# A chiral molecule made of four points: its forward–backward asymmetry

## The problem

A model molecule has four centres. The emitter sits at the origin and holds the initial orbital. Three identical point scatterers sit at $\mathbf R_j=R_j\hat{\mathbf e}_j$ on the axes of a right-handed orthonormal frame. All molecular parameters are assumed:

- bond lengths $R_1=$ 1.1 Å, $R_2=$ 1.6 Å, $R_3=$ 2.4 Å;
- s-wave phase shift of each scatterer $\delta=$ 120°, with no scattering in higher waves;
- a spherically symmetric initial orbital that vanishes outside a sphere smaller than the shortest bond;
- an emitter potential that does not deflect the outgoing electron.

Circularly polarised light of helicity $\sigma=+1$ ejects electrons of kinetic energy 5 eV from randomly oriented molecules. A detector covering the full sphere collects 1000000 electrons. In the electric dipole approximation, with

$$I(\theta)\propto 1+b_1P_1(\cos\theta)+b_2P_2(\cos\theta),$$

where $\theta$ is measured from the light's propagation direction $\hat{\mathbf n}$, find:

1. the chiral parameter $b_1$;
2. the difference $I(0)-I(\pi)$ in units of the intensity averaged over the sphere;
3. the expected difference between the counts in the forward and backward hemispheres;
4. the effect of reversing the helicity, and of taking the mirror-image molecule.

**Convention.** The field varies as $\boldsymbol\varepsilon e^{-i\omega t}$. For propagation along $+z$, $\boldsymbol\varepsilon=(\hat{\mathbf x}+i\sigma\hat{\mathbf y})/\sqrt2$.

## Step 1: separate the light from the molecule

Write the dipole amplitude for emission along $\hat{\mathbf k}$ as $\boldsymbol\varepsilon\cdot\mathbf D(\hat{\mathbf k})$, with $\mathbf D$ a complex vector fixed to the molecule. For circular light,

$$\varepsilon_a\varepsilon_b^*=\tfrac12(\delta_{ab}-n_an_b)-\tfrac{i\sigma}{2}\sum_c\epsilon_{abc}n_c .$$

> **Pause and predict.** Which part of this expression can distinguish forward from backward?

The last part, because it is odd in $\hat{\mathbf n}$. Since $\mathbf D\times\mathbf D^*=-2i\,\mathrm{Re}\,\mathbf D\times\mathrm{Im}\,\mathbf D$, it contributes $-\sigma\,\hat{\mathbf n}\cdot(\mathrm{Re}\,\mathbf D\times\mathrm{Im}\,\mathbf D)$ to the intensity.

Random orientation means two averages in the molecular frame: first over directions $\hat{\mathbf n}$ at fixed angle $\theta$ to $\hat{\mathbf k}$, then over $\hat{\mathbf k}$. The first gives

$$\overline{n_a}=\cos\theta\,\hat k_a,\qquad \overline{n_an_b}=\tfrac13\delta_{ab}+P_2(\cos\theta)\left(\hat k_a\hat k_b-\tfrac13\delta_{ab}\right).$$

With $\langle\cdot\rangle$ for the average over $\hat{\mathbf k}$,

$$I(\theta)=\tfrac13\langle|\mathbf D|^2\rangle-\sigma\cos\theta\,X-\tfrac12P_2(\cos\theta)\left\langle|\hat{\mathbf k}\cdot\mathbf D|^2-\tfrac13|\mathbf D|^2\right\rangle,$$

$$X=\langle\hat{\mathbf k}\cdot(\mathrm{Re}\,\mathbf D\times\mathrm{Im}\,\mathbf D)\rangle .$$

Dividing by the isotropic term gives

$$\boxed{b_1=-3\sigma\,\frac{X}{S}},\qquad S=\langle|\mathbf D|^2\rangle .$$

For linear polarisation $\boldsymbol\varepsilon$ can be taken real. Then $\varepsilon_a\varepsilon_b^*$ is symmetric, the cross product drops out, and $b_1=0$.

**Which partial waves interfere?** Expand $D_a=\sum_{lm}|A_{alm}|e^{i\chi_{alm}}X_{lm}(\hat{\mathbf k})$ in real spherical harmonics, where $\chi$ is the full phase of each amplitude, including any factor $(-i)^l$. Then

$$\mathrm{Re}D_a\,\mathrm{Im}D_b-\mathrm{Im}D_a\,\mathrm{Re}D_b=\sum|A_{alm}||A_{bl'm'}|\sin(\chi_{bl'm'}-\chi_{alm})\,X_{lm}X_{l'm'} .$$

The extra factor $\hat{\mathbf k}$ in $X$ is a harmonic of order 1, so the angular average vanishes unless $l'=l\pm1$. Thus $b_1$ comes from neighbouring partial waves, through sines of their phase differences.

## Step 2: find the amplitude

The final state has the ingoing-wave boundary condition, and time reversal gives $\psi^{(-)*}_{\mathbf k}=\psi^{(+)}_{-\mathbf k}$. In velocity form, integration by parts moves the gradient from the orbital to this wave. Inside the orbital's sphere the wave and its gradient obey the free Helmholtz equation. Averaging such a function over a sphere of radius $r$ gives its central value times $\sin(kr)/(kr)$. The orbital therefore supplies a common factor, taken to be non-zero, and

$$\mathbf D\propto\nabla\psi^{(+)}_{-\mathbf k}(\mathbf r)\big|_{\mathbf r=0}.$$

Define the dimensionless lengths $x_j=kR_j$ and $x_{jl}=k|\mathbf R_j-\mathbf R_l|$. Each scatterer sends out a spherical wave of strength $s=e^{i\delta}\sin\delta$ times the wave $\chi_j$ that reaches it:

$$\psi(\mathbf r)=e^{-i\mathbf k\cdot\mathbf r}+\sum_j s\chi_j\frac{e^{ik|\mathbf r-\mathbf R_j|}}{k|\mathbf r-\mathbf R_j|},\qquad \chi_j=e^{-i\mathbf k\cdot\mathbf R_j}+\sum_{l\ne j}s\,g_{jl}\chi_l,$$

with $g_{jl}=e^{ix_{jl}}/x_{jl}$ and $g_{jj}=0$. Solving the linear equations,

$$s\chi_j=\sum_l\tau_{jl}e^{-i\mathbf k\cdot\mathbf R_l},\qquad \tau=\left[(\cot\delta-i)\mathbf 1-g\right]^{-1}.$$

> **Pause and predict.** The gradient of the incident wave at the origin is $-ik\hat{\mathbf k}$. In which direction does the gradient of the wave from scatterer $j$ point there?

Along the bond $\hat{\mathbf e}_j$. Its value is $-ikh_j\hat{\mathbf e}_j$ per unit strength, with

$$h_j=\left(1+\frac{i}{x_j}\right)\frac{e^{ix_j}}{x_j}.$$

Removing the common factor $-ik$ leaves

$$\mathbf D=\hat{\mathbf k}+\sum_j\mathbf C_je^{-i\mathbf k\cdot\mathbf R_j},\qquad \mathbf C_j=\sum_a\hat{\mathbf e}_a h_a\tau_{aj}.$$

## Step 3: average over directions

Let $\boldsymbol\rho_{jl}=\mathbf R_j-\mathbf R_l$, and let $j_0(x)=\sin x/x$ and $j_1(x)=\sin x/x^2-\cos x/x$. The required averages are

$$\langle e^{-i\mathbf k\cdot\boldsymbol\rho}\rangle=j_0(k\rho),\qquad \langle\hat{\mathbf k}\,e^{-i\mathbf k\cdot\boldsymbol\rho}\rangle=-i\,j_1(k\rho)\,\hat{\boldsymbol\rho}.$$

> **Pause and predict.** Does the direct wave $\hat{\mathbf k}$ contribute to $X$?

No: every product containing it has the form of a triple product with $\hat{\mathbf k}$ twice. Pairs of scattered waves remain. Exchanging $j$ and $l$ gives the complex conjugate, so

$$X=\frac i2\langle\hat{\mathbf k}\cdot(\mathbf D\times\mathbf D^*)\rangle=\sum_{j<l}j_1(x_{jl})\,t_{jl},\qquad t_{jl}=\hat{\boldsymbol\rho}_{jl}\cdot\mathrm{Re}(\mathbf C_j\times\mathbf C_l^*).$$

The direct wave does enter the normalisation:

$$S=1+2\sum_jj_1(x_j)\,\mathrm{Im}(h_j\tau_{jj})+\sum_j|\mathbf C_j|^2+2\sum_{j<l}j_0(x_{jl})\,\mathrm{Re}(\mathbf C_j\cdot\mathbf C_l^*).$$

> **Pause and predict.** What is $b_1$ if each electron scatters at most once?

Zero. Then $\tau$ is diagonal, $\mathbf C_j$ is parallel to $\mathbf R_j$, and $(\mathbf R_j-\mathbf R_l)\cdot(\mathbf R_j\times\mathbf R_l)=0$. In this model the chiral signal requires paths that visit more than one scatterer.

## Step 4: insert the data

The wavenumber is

$$k=\frac{\sqrt{2m_eE}}{\hbar},$$

which equals 1.146 Å⁻¹. Multiplying by the bond lengths in Å cancels the units and gives the dimensionless bond data:

| $j$ | $x_j$ | $\mathrm{Re}\,h_j$ | $\mathrm{Im}\,h_j$ |
|---|---:|---:|---:|
| 1 | 1.260 | −0.3570 | 0.9481 |
| 2 | 1.833 | −0.4289 | 0.4498 |
| 3 | 2.749 | −0.3867 | 0.01678 |

Inverting the symmetric $3\times3$ matrix gives

| Element | Real part | Imaginary part |
|---|---:|---:|
| $\tau_{11}$ | −0.4153 | 0.5933 |
| $\tau_{22}$ | −0.4263 | 0.6223 |
| $\tau_{33}$ | −0.3432 | 0.7148 |
| $\tau_{12}$ | 0.3278 | 0.04522 |
| $\tau_{13}$ | 0.1726 | 0.1174 |
| $\tau_{23}$ | 0.1043 | 0.1087 |

Now form $\mathbf C_j$, whose component along $\hat{\mathbf e}_a$ is $h_a\tau_{aj}$, and evaluate the three pairs:

| Pair | $x_{jl}$ | $j_1(x_{jl})$ | $t_{jl}$ | $j_1t_{jl}$ |
|---|---:|---:|---:|---:|
| 1, 2 | 2.224 | 0.4338 | 0.02185 | 0.009480 |
| 1, 3 | 3.024 | 0.3412 | −0.02142 | −0.007309 |
| 2, 3 | 3.304 | 0.2838 | 0.01311 | 0.003722 |

The last column sums to $X=$ 0.005893, and the normalisation is $S=$ 0.9124. Both are dimensionless.

**Part 1.** For $\sigma=+1$, $b_1=-3X/S=$ **−0.0194**.

**Part 2.** The isotropic and $P_2$ terms are equal at $\theta=0$ and $\theta=\pi$, so they cancel in the difference:

$$\frac{I(0)-I(\pi)}{\bar I}=2b_1 .$$

Its value is **−3.88 %** of the sphere-averaged intensity $\bar I$. A positive value means more emission along the propagation direction, a negative value more emission against it.

> **Pause and predict.** Is the relative difference between whole hemispheres also $2b_1$?

**Part 3.** No. With $u=\cos\theta$, the forward hemisphere gives

$$\int_0^1\left[1+b_1u+b_2P_2(u)\right]du=1+\frac{b_1}{2},$$

and the backward hemisphere gives $1-b_1/2$. Their sum is 2, so

$$N_{\mathrm F}-N_{\mathrm B}=\frac{b_1}{2}N .$$

For $N=$ 1000000 electrons the expected difference is **−9690 electrons**.

**Part 4.** Reversing the helicity changes $\sigma$ to $-\sigma$ and leaves $X$ and $S$ unchanged, so $b_1$ becomes 0.0194.

For the mirror-image molecule, replace $\hat{\mathbf e}_3$ by $-\hat{\mathbf e}_3$. All distances stay the same, and with them $h_j$, $\tau$ and $S$. Each triple product $t_{jl}$ changes sign. At the original helicity $b_1$ is therefore also 0.0194. Making both changes restores the original value.

> **Last prediction.** What happens if two of the three bond lengths are made equal?

Exchanging those two bonds is then a reflection that maps the molecule onto itself. Its $b_1$ must equal its own negative, so $b_1=0$. With identical scatterers on perpendicular bonds, three different bond lengths are what make this model chiral.

How does $b_1$ change when one bond is stretched past the lengths of the other two? The plot shows $b_1$ against $R_3$ for $\sigma=+1$, with $R_1=$ 1.1 Å, $R_2=$ 1.6 Å, $\delta=$ 120° and a kinetic energy of 5 eV held fixed. The curve is at zero at both marked lengths, $R_3=R_1$ and $R_3=R_2$, where two bonds are equal.

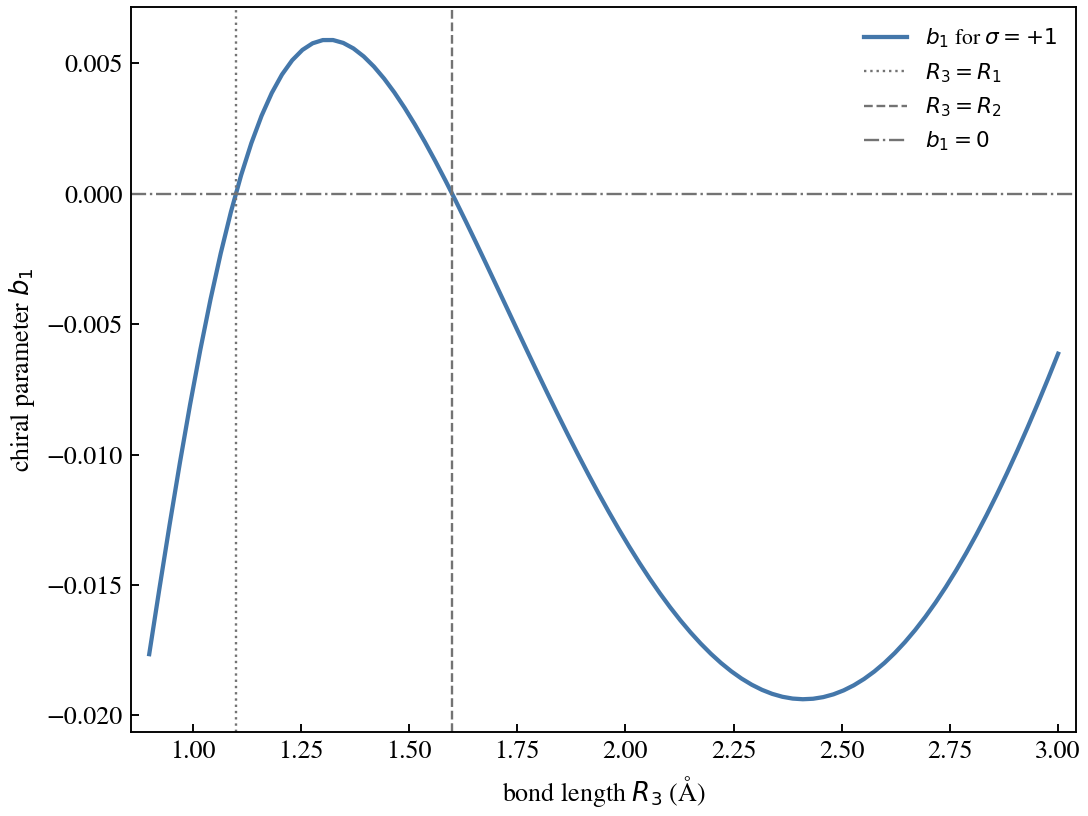

